\section{A one-mode model of the void around a particle}

A layer of thickness $h$, Young modulus $E$ and Poisson ratio $\nu=1/3$ is bonded to a rigid wafer. A rigid, point-like particle lifts it by $H$ at the centre of a circular void of radius $R$. The layer is free of stress before lifting, and the bonded part does not slip. $W$ is the work per unit interface area needed to separate the bond.

For a smooth deflection of fixed form, the stretching energy scales as $EhH^4/R^2$ and the bending energy as $Eh^3H^2/R^2$. Their ratio grows as $(H/h)^2$, so the model takes the limit $H\gg h$ and omits bending. Slopes are taken as small.

\subsection*{One mode}

Let the radial displacement $u$ vanish and let the deflection be a single power,
\begin{equation}
w(r)=H\left[1-(r/R)^p\right],\qquad p>\tfrac12 .
\end{equation}
The strains are $\varepsilon_r=u'+w'^2/2=w'^2/2$ and $\varepsilon_\theta=u/r=0$. With $Y=Eh/(1-\nu^2)=9Eh/8$, the stretching energy is
\begin{equation}
U=2\pi\int_0^R\frac{Y}{2}\,\varepsilon_r^2\,r\,dr
=\frac{\pi Y H^4}{8R^2}\,\frac{p^4}{2p-1}.
\end{equation}
Its derivative with respect to $p$ has the sign of $3p-2$, so the minimum lies at $p=2/3$:
\begin{equation}
U=\frac{2\pi YH^4}{27R^2}=\frac{\pi EhH^4}{12R^2}.
\end{equation}

Opening the void costs $\pi R^2W$. At fixed $H$ the particle does no work, and the total energy is
\begin{equation}
\Pi(R)=\frac{\pi EhH^4}{12R^2}+\pi WR^2 .
\end{equation}
Both terms are convex in $R>0$. The condition $d\Pi/dR=0$ therefore gives the minimum,
\begin{equation}
R=H\left(\frac{Eh}{12W}\right)^{1/4},
\end{equation}
which is linear in $H$.

\subsection*{Comparison with the full membrane problem}

The membrane forces of the mode are $N_r=Yw'^2/2\propto r^{-2/3}$ and $N_\theta=\nu N_r$. Hence
\begin{equation}
(rN_r)'=\tfrac13N_r=N_\theta,\qquad
-2\pi rN_rw'=\frac{\pi EhH^3}{3R^2}.
\end{equation}
The first relation is radial equilibrium, and it holds because $\nu=1/3$. The second is vertical equilibrium: the right side is independent of $r$ and equals the particle force $\partial U/\partial H$.

Now change $u$ and $w$ by bounded, axisymmetric $\delta u$ and $\delta w$ of finite energy that keep $H$ and the clamped edge. Let $\delta\varepsilon_r$ and $\delta\varepsilon_\theta$ be the full strain changes. Equilibrium removes the terms linear in $\delta u$ and $\delta w$, which leaves
\begin{equation}
\Delta U=\pi\int_0^R\left[Y\left(\delta\varepsilon_r^2+2\nu\,\delta\varepsilon_r\delta\varepsilon_\theta+\delta\varepsilon_\theta^2\right)+N_r(\delta w')^2\right]r\,dr\ge0 .
\end{equation}
The single mode thus attains the minimum energy of the full axisymmetric membrane problem for $\nu=1/3$, and its void radius is that of this problem.

\subsection*{Numbers}

Take $h=5$ µm and $H=50$ µm, so that $H/h=10$. For every direction in a (111) plane of a cubic crystal,
\begin{equation}
\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .
\end{equation}
The compiled silicon values $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018) give $E=169$ GPa. The ratio $\nu=1/3$ and the work $W=1$ J/m$^2$ are assumed, so the following results belong to the model layer:
\begin{equation}
R=814\ \text{µm},\qquad \frac HR=0.0614.
\end{equation}
A particle of twice the height gives $R=1630$ µm, twice the radius.

The total energy is lowest where the falling stretching energy crosses the rising work of separation, so the two terms are equal at the equilibrium radius. The curves show $\Pi(R)$ and its two terms for the model layer with $h=5$ µm, $H=50$ µm, $E=169$ GPa and $W=1$ J/m$^2$ held fixed.

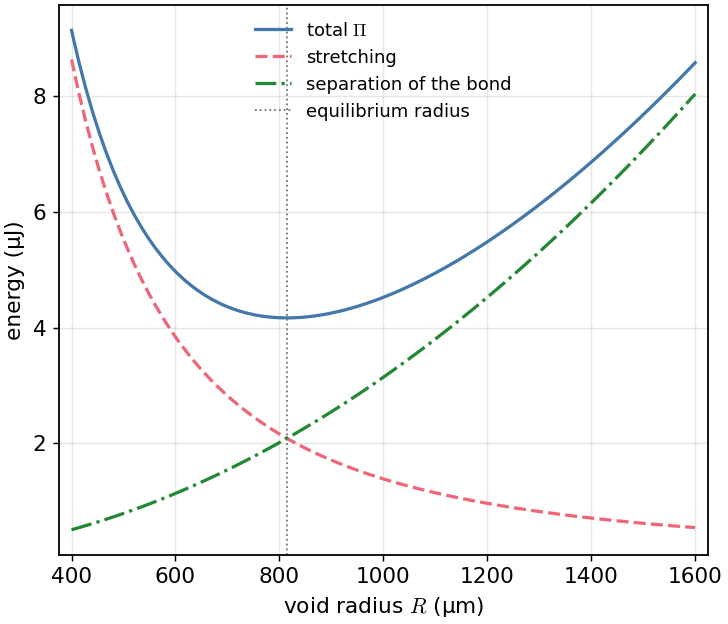

